**Student:** The Schottky–Mott rule puts the electron barrier between a metal and silicon at $\phi_M-\chi_S$. You want to replace it by

$$\phi_n=g\,(\phi_M-\chi_S)+(1-g)\frac{E_g}{2},\qquad g=1-\frac{e^2N_Bd}{\varepsilon_{it}(E_g+\kappa)} .$$

That looks like a fit with two knobs, $g$ and $\kappa$.

**Lecturer:** Neither is a knob once the interface bonds are specified. Here are the symbols. $\phi_M$ is the work function of the metal, $\chi_S$ the electron affinity of the semiconductor and $E_g$ its gap, all positive energies. There are $N_B$ bonds per area, each with a metal end and a semiconductor end a distance $d$ apart along the interface normal. The permittivity is $\varepsilon_{it}$, in SI units, and $e>0$. The barrier $\phi_n$ is the conduction band edge just outside the bond layer minus the Fermi level.

The premises are these.

1. Before charge moves, both solids share one vacuum level, so the barrier starts at $\phi_M-\chi_S$.
2. Each bond passes $n$ electrons from its semiconductor end to its metal end. A negative $n$ means the reverse. The bond layer is neutral as a whole, and the fields of space charge and image charge are left out.
3. The energy of a semiconductor end is quadratic in $n$ for $-1\le n\le1$ and matches the bulk removal and addition energies at $n=\pm1$. The metal takes or gives electrons at the fixed energy $\phi_M$.
4. The electrostatic energy of the transferred charge is that of a classical charge density in a uniform permittivity $\varepsilon_{it}$.

## The energy of one bond

**Student:** Start with premise 3. Where does the gap enter?

**Lecturer:** Removing one electron from the semiconductor costs $\chi_S+E_g$, because it leaves from the valence band edge. Adding one releases $\chi_S$. So the energy $E_S(n)$ has to satisfy

$$E_S(0)=0,\qquad E_S(1)=\chi_S+E_g,\qquad E_S(-1)=-\chi_S .$$

Write $E_S=bn+\tfrac12 Yn^2$. Half the difference of the last two conditions gives $b=\chi_S+E_g/2$, and their sum gives $Y=E_g$. Hence

$$E_S(n)=\left(\chi_S+\frac{E_g}{2}\right)n+\frac{E_g}{2}n^2 .$$

The metal end gains $n$ electrons, so $E_M(n)=-\phi_Mn$. It has no quadratic term, since adding and removing an electron involve the same energy $\phi_M$.

**Student:** But a charged site repels its own charge. Isn't that repulsion already inside $E_g$? If you add it again in $\kappa$, you count it twice.

**Lecturer:** The bulk values $\chi_S$ and $\chi_S+E_g$ belong to carriers spread over a crystal. The classical charging energy of one carrier spread over a size $L$ scales as $e^2/(\varepsilon L)$ and vanishes as $L$ grows. So $E_g$ contains no classical charging energy, and the whole energy of premise 4 goes into $\kappa$, including the repulsion of each bond end with itself.

## Equal chemical potentials

**Student:** Why should all bonds carry the same $n$?

**Lecturer:** Let them differ. With $n_i$ on bond $i$ and the shorthand $\delta=\phi_M-\chi_S-E_g/2$, the total energy is

$$W=\sum_i\left(-\delta\,n_i+\frac{E_g}{2}n_i^2\right)+\frac12\sum_{ij}K_{ij}n_in_j .$$

The term $K_{ii}$ is the Coulomb interaction within a bond: the repulsion of each end with itself and the attraction between the two ends. The terms with $i\ne j$ couple different bonds. The double sum is a field energy, $\tfrac12\int\varepsilon_{it}|\mathbf E|^2\,dV\ge0$, so the matrix $K$ has no negative eigenvalue. Adding $E_g>0$ on the diagonal makes the quadratic form positive definite, and $W$ has a single minimum.

For a periodic array of identical bonds, shifting the minimum by a lattice vector gives another minimum. As there is one minimum, it equals its shifted copy, and all $n_i$ equal one value $n$.

**Student:** And the chemical potentials?

**Lecturer:** The derivative of $W$ with respect to $n_i$ is the energy for moving electrons across that bond, which is the electrochemical potential at the metal end minus that at the semiconductor end. Setting it to zero equalises the two:

$$-\delta+E_gn+\kappa n=0,\qquad \kappa=\sum_jK_{ij} .$$

Therefore

$$n=\frac{\phi_M-\chi_S-E_g/2}{E_g+\kappa}.$$

A metal whose work function exceeds the midgap depth $\chi_S+E_g/2$ draws electrons towards itself. This solution applies when $|n|\le1$, the range of premise 3.

## From charge to barrier

**Student:** Electrons have moved to the metal. Does that raise or lower the barrier?

**Lecturer:** Put the metal ends at $z=0$ and the semiconductor ends at $z=d$. For $n>0$ the sheet at $z=0$ has the mean charge density $-enN_B$, and the sheet at $z=d$ has $+enN_B$. The layer is neutral, so the laterally averaged field vanishes outside it. Between the sheets Gauss's law gives a field of magnitude $enN_B/\varepsilon_{it}$. The electrostatic potential is higher on the semiconductor side by

$$\Delta\Phi=\frac{enN_Bd}{\varepsilon_{it}} .$$

An electron has charge $-e$, so the semiconductor bands move down relative to the metal by $e\Delta\Phi$. The barrier falls:

$$\phi_n=\phi_M-\chi_S-V_1n,\qquad V_1=\frac{e^2N_Bd}{\varepsilon_{it}} .$$

Here $V_1$ is the band shift per transferred electron per bond. Insert $n$ and use $1-g=V_1/(E_g+\kappa)$:

$$\phi_n=\phi_M-\chi_S-(1-g)\left(\phi_M-\chi_S-\frac{E_g}{2}\right)=g(\phi_M-\chi_S)+(1-g)\frac{E_g}{2} .$$

That is the stated formula.

**Student:** What stops $g$ from being negative? Then a larger work function would give a smaller barrier.

**Lecturer:** The Coulomb energy does, and to see it we need $\kappa$ itself.

## What $\kappa$ contains

**Lecturer:** Take a square array of bonds with spacing $a=N_B^{-1/2}$. Let the charge of each bond end lie in its plane as a normalised Gaussian with standard deviation $w$ along each axis. With reciprocal lattice vectors $\mathbf G$ and $G=|\mathbf G|$, the charge density on the semiconductor sheet is

$$\sigma(\mathbf r)=\sum_{\mathbf G}\sigma_Ge^{i\mathbf G\cdot\mathbf r},\qquad \sigma_G=enN_B\,e^{-G^2w^2/2},$$

and the metal sheet carries $-\sigma(\mathbf r)$. For $G\neq0$, Poisson's equation for each Fourier component reads

$$\Phi_G''-G^2\Phi_G=-\frac{\sigma_G}{\varepsilon_{it}}\left[\delta(z-d)-\delta(z)\right],$$

where $\delta(z)$ is the Dirac function. The solution that decays on both sides is

$$\Phi_G(z)=\frac{\sigma_G}{2\varepsilon_{it}G}\left(e^{-G|z-d|}-e^{-G|z|}\right).$$

**Student:** These components also shift the bands. Why did you leave them out of $\Delta\Phi$?

**Lecturer:** They decay exponentially away from the two sheets. The barrier is taken beyond that decay, where the averaged component remains.

They do count in the energy. The electrostatic energy per area is half the sum of charge times potential over both sheets:

$$\frac12\sum_{\mathbf G}\sigma_G\left[\Phi_G(d)-\Phi_G(0)\right]
=\frac12\sum_{\mathbf G}\frac{\sigma_G^2}{\varepsilon_{it}}\,\frac{1-e^{-Gd}}{G}.$$

At $G=0$ the last fraction takes its limit $d$, in agreement with $\Delta\Phi$. Divide by $N_B$ and compare with the energy per bond, $\tfrac12\kappa n^2$:

$$\kappa=V_1+\kappa_l,\qquad
\kappa_l=\frac{e^2N_B}{\varepsilon_{it}}\sum_{\mathbf G\ne0}e^{-G^2w^2}\,\frac{1-e^{-Gd}}{G}.$$

Every term of $\kappa_l$ is positive. Substitution into $g$ gives

$$g=\frac{E_g+\kappa_l}{E_g+\kappa_l+V_1},\qquad 0<g<1 .$$

So in this model a larger work function raises the barrier, by less than its own increase.

**Student:** I still suspect double counting. $V_1$ sits in $\kappa$, and then you subtract $V_1n$ from the barrier as well.

**Lecturer:** The two uses answer different questions. In $\kappa$ it limits how much charge moves. In $\phi_n$ it converts that charge into a band shift. You can check this without the formula for $g$. Rewrite the equilibrium condition $\delta=(E_g+\kappa_l+V_1)n$ as

$$\delta-V_1n=(E_g+\kappa_l)n .$$

The left side is $\phi_n-E_g/2$. Hence

$$\phi_n=\frac{E_g}{2}+(E_g+\kappa_l)n .$$

The final distance of the Fermi level from midgap is what drives the charge against the remaining cost $E_g+\kappa_l$. The shift $V_1n$ appears once in this balance.

## Polycrystalline metal on silicon

**Student:** A polycrystalline metal has no single $\phi_M$. Its grains expose different faces.

**Lecturer:** Apply the result grain by grain. Take each grain as laterally infinite, and give all grains the same $N_B$, $d$, $w$ and $\varepsilon_{it}$. They then share one $g$. For area fractions $f_k$ with $\sum_kf_k=1$, linearity gives the area mean

$$\langle\phi_n\rangle=g\left(\sum_kf_k\phi_{M,k}-\chi_S\right)+(1-g)\frac{E_g}{2},$$

and two grains differ in barrier by

$$\phi_{n,k}-\phi_{n,l}=g\,(\phi_{M,k}-\phi_{M,l}).$$

The bonds compress the spread of work functions by the factor $g$.

**Student:** Put in numbers.

**Lecturer:** The gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021). The rest defines a model contact:

| Assumed parameter | Value |
|---|---|
| electron affinity $\chi_S$ | 4.05 eV |
| bond density $N_B$ | 4 × 10¹⁴ cm$^{-2}$ |
| bond length $d$ along the normal | 0.25 nm |
| lateral charge width $w$ | 0.1 nm |
| relative permittivity $\varepsilon_{it}/\varepsilon_0$ | 8 |

The metal has three kinds of grain, with assumed work functions 4.5, 4.7 and 5.0 eV and assumed area fractions 0.3, 0.5 and 0.2.

First the electrostatics. The band shift per transferred electron per bond is $V_1=$ 2.26 eV. The lateral sum gives $\kappa_l=$ 0.657 eV, so $\kappa=$ 2.92 eV. Then

$$g=1-\frac{V_1}{E_g+\kappa}$$

has the value 0.440.

**Student:** And if I had dropped $\kappa$?

**Lecturer:** You would have found $1-V_1/E_g=$ −1.02, a negative number, because $V_1$ exceeds $E_g$ here. The Coulomb cost of the charge restores a positive $g$.

Now the grains:

| $\phi_M$ (eV) | $\phi_M-\chi_S$ (eV) | $n$ | $\phi_n$ (eV) |
|---|---|---|---|
| 4.5 | 0.450 | −0.0272 | 0.512 |
| 4.7 | 0.650 | 0.0223 | 0.600 |
| 5.0 | 0.950 | 0.0966 | 0.732 |

**Student:** The first grain has the opposite sign of $n$.

**Lecturer:** Its work function lies below the midgap depth $\chi_S+E_g/2=$ 4.61 eV. Electrons move into the semiconductor ends, and the barrier rises above the Schottky–Mott value. On the other two grains electrons move to the metal, and the barrier drops below it. All three transfers satisfy $|n|<1$, as premise 3 requires.

The barrier rises with the work function less steeply than the Schottky–Mott line and crosses it at the midgap depth, while dropping $\kappa$ makes the barrier fall. Plotted is $\phi_n$ against $\phi_M$, with the gap at 1.12 eV and the tabulated contact parameters, including $N_B=$ 4 × 10¹⁴ cm$^{-2}$ and $d=$ 0.25 nm, held fixed. The points mark the three grains.

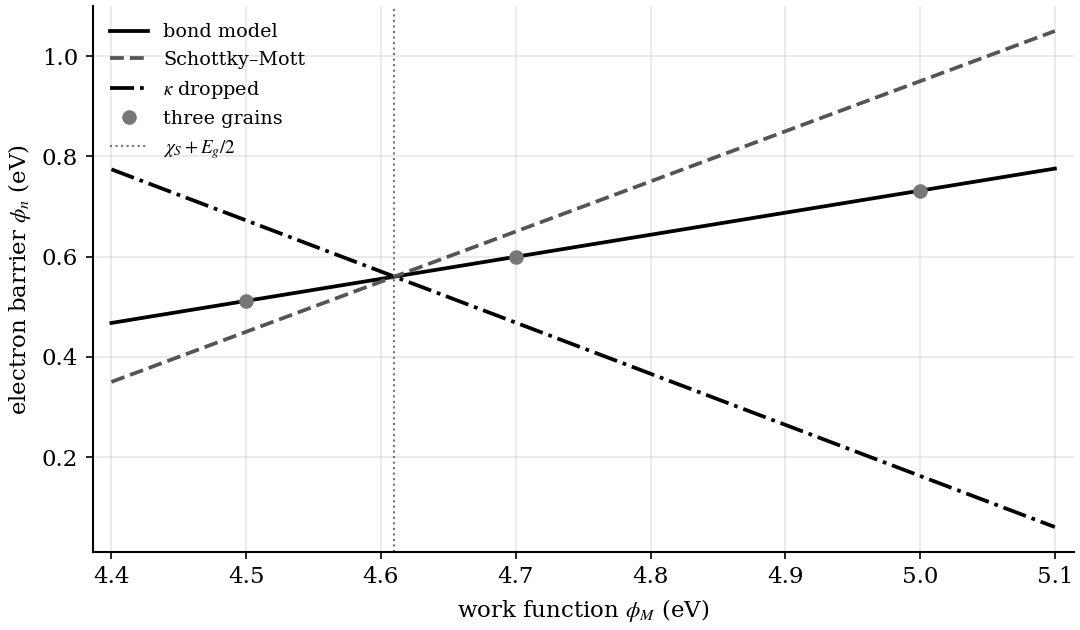

The work functions span 0.500 eV, and the barriers span 0.220 eV. The area-mean work function is 4.70 eV, which gives

$$\langle\phi_n\rangle=g\left(\langle\phi_M\rangle-\chi_S\right)+(1-g)\frac{E_g}{2}$$

a value of **0.600 eV** for this model contact.